**Kramers–Heisenberg scattering: limits and scaling for hydrogen 1s near Lyman α**

**1. Statement**

A photon of frequency ω and polarisation e scatters from an atom in state i. The atom ends in state f and a photon of frequency ω′ = ω − ω_fi and polarisation e′ leaves. In the electric dipole approximation, to lowest order in the field and away from resonance,

dσ/dΩ = ωω′³ / [(4πε₀)² ħ² c⁴] · |S|²,

S = Σ_n [ (e′*·d_fn)(e·d_ni)/(ω_ni − ω) + (e·d_fn)(e′*·d_ni)/(ω_ni + ω′) ].

Here ω_ni = (E_n − E_i)/ħ, the sum includes the continuum, and dσ counts scattered photons per unit incident photon flux.

The model used below is one spinless, nonrelativistic electron bound to a fixed proton at rest. Let x = ħω/E_h, with E_h the Hartree energy. Let x_n be the excitation energies from 1s in the same unit, and f_n = 2x_n|⟨n|z|1s⟩|²/a₀² the oscillator strengths. With r₀ = q²/(4πε₀mc²), where q is the elementary charge, and σ_T = 8πr₀²/3, Rayleigh scattering (f = i) has the total cross section

σ = σ_T F(x)², F(x) = x² Σ_n f_n/(x_n² − x²).

Lyman α has x₂ = 3/8 and f₂ = 2¹³/3⁹ = 0.4162. Write ω_α for its frequency, δ = ω − ω_α and t = δ/ω_α. The regimes are:

• Low frequency, x ≪ x₂: σ = σ_T (81/4) x⁴ [1 + (319/27) x² + …].

• Lyman α wing, Γ/ω_α ≪ |t| ≪ 1: σ = σ_T (f₂/2t)² [1 + Ct + Dt² + …], with C = −1.81 and D = −23.7.

• High frequency, 1 ≪ x ≪ 1/α: σ = σ_T [1 + 8/(3x²) + …], with α the fine-structure constant.

**2. Dimensional analysis**

The speed of light enters the dipole formula through c⁻⁴ alone. The sum S contains q²/(4πε₀), ħ and m, which form one length a₀ and one energy E_h. Hence σ = (αc/c)⁴ a₀² Φ(x) = r₀² Φ(x), because r₀ = α²a₀. Two further small parameters mark the premises: ωa₀/c = αx for the dipole approximation, and Γ/|δ| for real denominators.

For a one-electron ion of nuclear charge Z, lengths scale as 1/Z and energies as Z², so the f_n are unchanged. Therefore σ_Z(ω) = σ₁(ω/Z²). At fixed ω in the low-frequency regime σ falls as Z⁻⁸, while at fixed t the wing law is independent of Z.

**3. Crossovers**

*Low frequency to wing.* The two leading laws have logarithmic slopes 4 and 2ω/(ω_α − ω) in ω. These are equal at ω = 2ω_α/3, a wavelength of 182 nm in the model. There the ratio of wing law to low-frequency law has its minimum on the red side, 4.93. As this exceeds 1, the two laws do not cross for 0 < ω < ω_α. At the matching point the full σ/σ_T is 0.210, between 0.0791 from the low-frequency law and 0.390 from the wing law.

The photon energy ħω is varied below Lyman α in the plot of σ/σ_T, with the nuclear charge fixed at Z = 1. The full sum leaves the low-frequency law as ω rises and goes over to the wing law near the line. The two leading laws stay apart and come closest, as a ratio, at the marked energy of 6.80 eV.

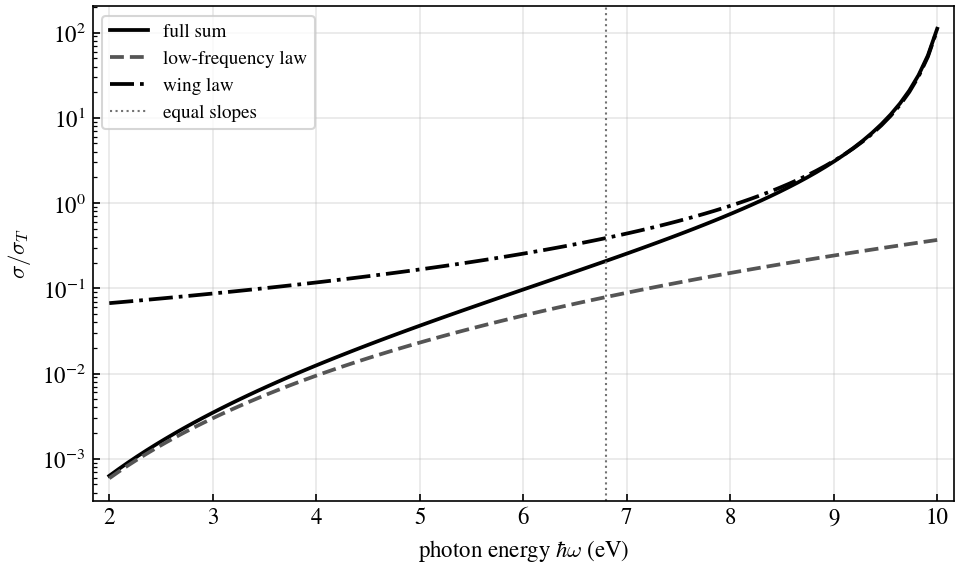

*Low to high frequency.* Setting (9/2)x² = 1 gives x = √2/3, or 12.8 eV. This lies between Lyman α and the ionisation threshold, so resonances separate the two smooth regimes.

*Inside the wing.* The terms Ct and Dt² are equal in size at |t| = C/D = 0.0764, or ħ|δ| = 0.779 eV. Both coefficients are negative. The two terms thus have opposite signs on the red side and the same sign on the blue side. For small |t| the red wing is the stronger.

*Towards line centre.* Radiative damping replaces ω_α by ω_α − iΓ/2 in the resonant denominator. The wing law gains the factor 1/[1 + (Γ/2δ)²] = 1 − (Γ/2δ)² + …. In the model Γ = 6.27 × 10⁸ s⁻¹. Damping and asymmetry corrections are equal in size at

|δ| = [Γ²ω_α/(4|C|)]^(1/3) = 9.44 × 10¹⁰ s⁻¹,

and on the red side they cancel there. Restoring spin would split the 2p level by α²E_h/(32ħ) = 6.88 × 10¹⁰ s⁻¹ to leading order. The spinless wing law therefore also requires |δ| to be large compared with this splitting.

*Beyond the blue wing.* F/x² increases steadily between resonances, since its derivative with respect to x² is Σ f_n/(x_n² − x²)² > 0. It runs from −∞ above Lyman α to +∞ below Lyman β. So σ has one zero between these lines, at a photon energy between 11.6 eV and 11.8 eV.

**4. Numbers in the Lyman α wing**

The model places Lyman α at 121.5 nm, and σ_T = 6.65 × 10⁻²⁹ m². The full sum gives the following values. "Ratio" means σ divided by σ_T(f₂/2t)².

ħδ = −1 eV: σ = 3.03 × 10⁻²⁸ m², ratio 1.011
ħδ = −0.1 eV: σ = 3.05 × 10⁻²⁶ m², ratio 1.016
ħδ = −0.01 eV: σ = 3.00 × 10⁻²⁴ m², ratio 1.0018
ħδ = +0.01 eV: σ = 2.99 × 10⁻²⁴ m², ratio 0.99820
ħδ = +0.1 eV: σ = 2.94 × 10⁻²⁶ m², ratio 0.9799
ħδ = +1 eV: σ = 1.47 × 10⁻²⁸ m², ratio 0.4889

The smallest of these detunings is 221 times the 2p splitting given above.

Consider a model hydrogen process plasma with an assumed density of 10²¹ m⁻³ of 1s atoms at uncorrelated positions and an assumed path of 0.5 m. At ħδ = −0.01 eV the scattered fraction, nσL for single scattering, is 0.00150.

For comparison, at 2 eV the low-frequency law gives σ = 3.93 × 10⁻³² m², and its leading relative correction is 0.0638.

*Raman channel.* For ω < ω_α no excited final state is open. Just above ω_α the transition 1s → 2s opens, with ω′ = δ. Its leading cross section is σ_T (9/2) f₂ ħδ/E_h. It is proportional to δ because ω′³ meets a squared denominator δ². At ħδ = +0.1 eV it is 1.53 × 10⁻⁵ of the Rayleigh wing law.

**5. Proofs**

*The formula.* Take one incident photon in a volume V and the interaction −d·E. Absorption and emission contribute field factors whose product is ħ√(ωω′)/(2ε₀V). The intermediate energy denominators are −ħ(ω_ni − ω) and −ħ(ω_ni + ω′). The second-order matrix element is thus M = −√(ωω′) S/(2ε₀V). Fermi's golden rule with the photon state density Vω′² dΩ/[(2π)³ħc³] gives the rate. Division by the flux c/V gives the stated dσ/dΩ.

*Equality with the p·A plus A² form.* That form reads

dσ/dΩ = r₀² (ω′/ω) |(e′*·e) δ_fi − P/(mħ)|²,

where P is S with each d replaced by p. Since p_ab = imω_ab r_ab, each product of momentum elements equals m²ω_nf ω_ni times the product of position elements. On the energy shell ω_nf = ω_ni − ω + ω′, so

ω_nf ω_ni/(ω_ni − ω) = ω_ni + ω′ + ωω′/(ω_ni − ω),
ω_nf ω_ni/(ω_ni + ω′) = ω_ni − ω + ωω′/(ω_ni + ω′).

Put A = e′*·r and B = e·r. By closure, the terms without denominators sum to m²⟨f|[B,[H,A]]|i⟩/ħ = mħ(e′*·e)δ_fi. This cancels the A² term. What remains is −mωω′S/(ħq²), and its square with the prefactor r₀²ω′/ω reproduces the dipole form.

*Rayleigh form.* For an s state the sum over magnetic substates leaves S proportional to e′*·e. Combining the two denominators gives 2ω_n/(ω_n² − ω²), hence dσ/dΩ = r₀²F²|e′*·e|². Summing over e′ and integrating over directions gives the factor 8π/3.

*Low frequency.* Expansion gives F = x²[S₋₂ + S₋₄x² + …], where S_k = Σ f_n x_n^k. Use atomic units and let ψ₀ be the 1s function, E₀ its energy. The equations (H − E₀)ψ₁ = zψ₀ and (H − E₀)ψ₂ = ψ₁ are solved by

ψ₁ = (1 + r/2) zψ₀,
ψ₂ = (11/6 + 11r/12 + r²/6) zψ₀,

as substitution in the radial equation for l = 1 shows. Then S₋₂ = 2⟨zψ₀|ψ₁⟩ = 9/2 and S₋₄ = 2⟨ψ₁|ψ₂⟩ = 319/12. Squaring F gives the relative correction 2S₋₄x²/S₋₂ = (319/27)x².

*Wing.* Separate the n = 2 term and define, over all other states,

B₁ = Σ f_n/(x_n² − x₂²), B₂ = Σ f_n/(x_n² − x₂²)².

With x = x₂(1 + t), the n = 2 part of F is −(f₂/2t)(1 + t)²/(1 + t/2). The rest is x₂²(1 + t)²(B₁ + 2x₂²B₂t + …). Together,

F = −(f₂/2t)[1 + c₁t + c₂t² + …],
c₁ = 3/2 − 2x₂²B₁/f₂,
c₂ = 1/4 − 4x₂²(B₁ + x₂²B₂)/f₂.

Squaring gives C = 2c₁ and D = 2c₂ + c₁².

The Coulomb wave functions supply the strengths. For the lines,

f_n = 2⁸n⁵(n − 1)^(2n−4)/[3(n + 1)^(2n+4)], x_n = (1 − 1/n²)/2.

For the continuum, with energy x_θ = 1/(2cos²θ) and 0 < θ < π/2,

df = (2⁸/3) e^(−4θ cot θ) cos⁵θ sin θ/(1 − e^(−2π cot θ)) dθ.

The numbers use lines up to n = 100. By the sum rule S₀ = 1, the omitted lines carry a total strength of 7.7 × 10⁻⁵.

*Damping.* The 2p decay rate is Γ = ω_α³|d|²/(3πε₀ħc³) with d = q⟨1s|z|2p₀⟩, or Γ = (2/3)α³x₂²f₂E_h/ħ. At δ = 0 the resonant term then gives σ = 6πc²/ω_α², in which the atomic strength cancels.

*High frequency.* The identity x²/(x_n² − x²) = −1 − x_n²/(x² − x_n²) and the Thomas–Reiche–Kuhn rule S₀ = 1 give

F = −[1 + Σ f_n x_n²/(x² − x_n²)].

Above threshold the denominator is taken with x + i0. The leading term of the sum is S₂/x². In atomic units S₂ = ⟨∂²V/∂z²⟩ = (4π/3)|ψ₀(0)|² = 4/3. The continuum strength per unit energy falls as x_n^(−7/2), so the remainder is of order x^(−5/2). Squaring gives σ_T[1 + 8/(3x²) + …].

*Raman threshold.* The 2p states lie at the 2s energy in this model, so their denominator is −δ. With |⟨2s|z|2p₀⟩| = 3a₀ and |⟨2p₀|z|1s⟩|² = f₂a₀²/(2x₂), the factor ωω′³|S|² gives x₂(ħδ/E_h) · 9f₂/(2x₂) in units of σ_T, which is the stated law.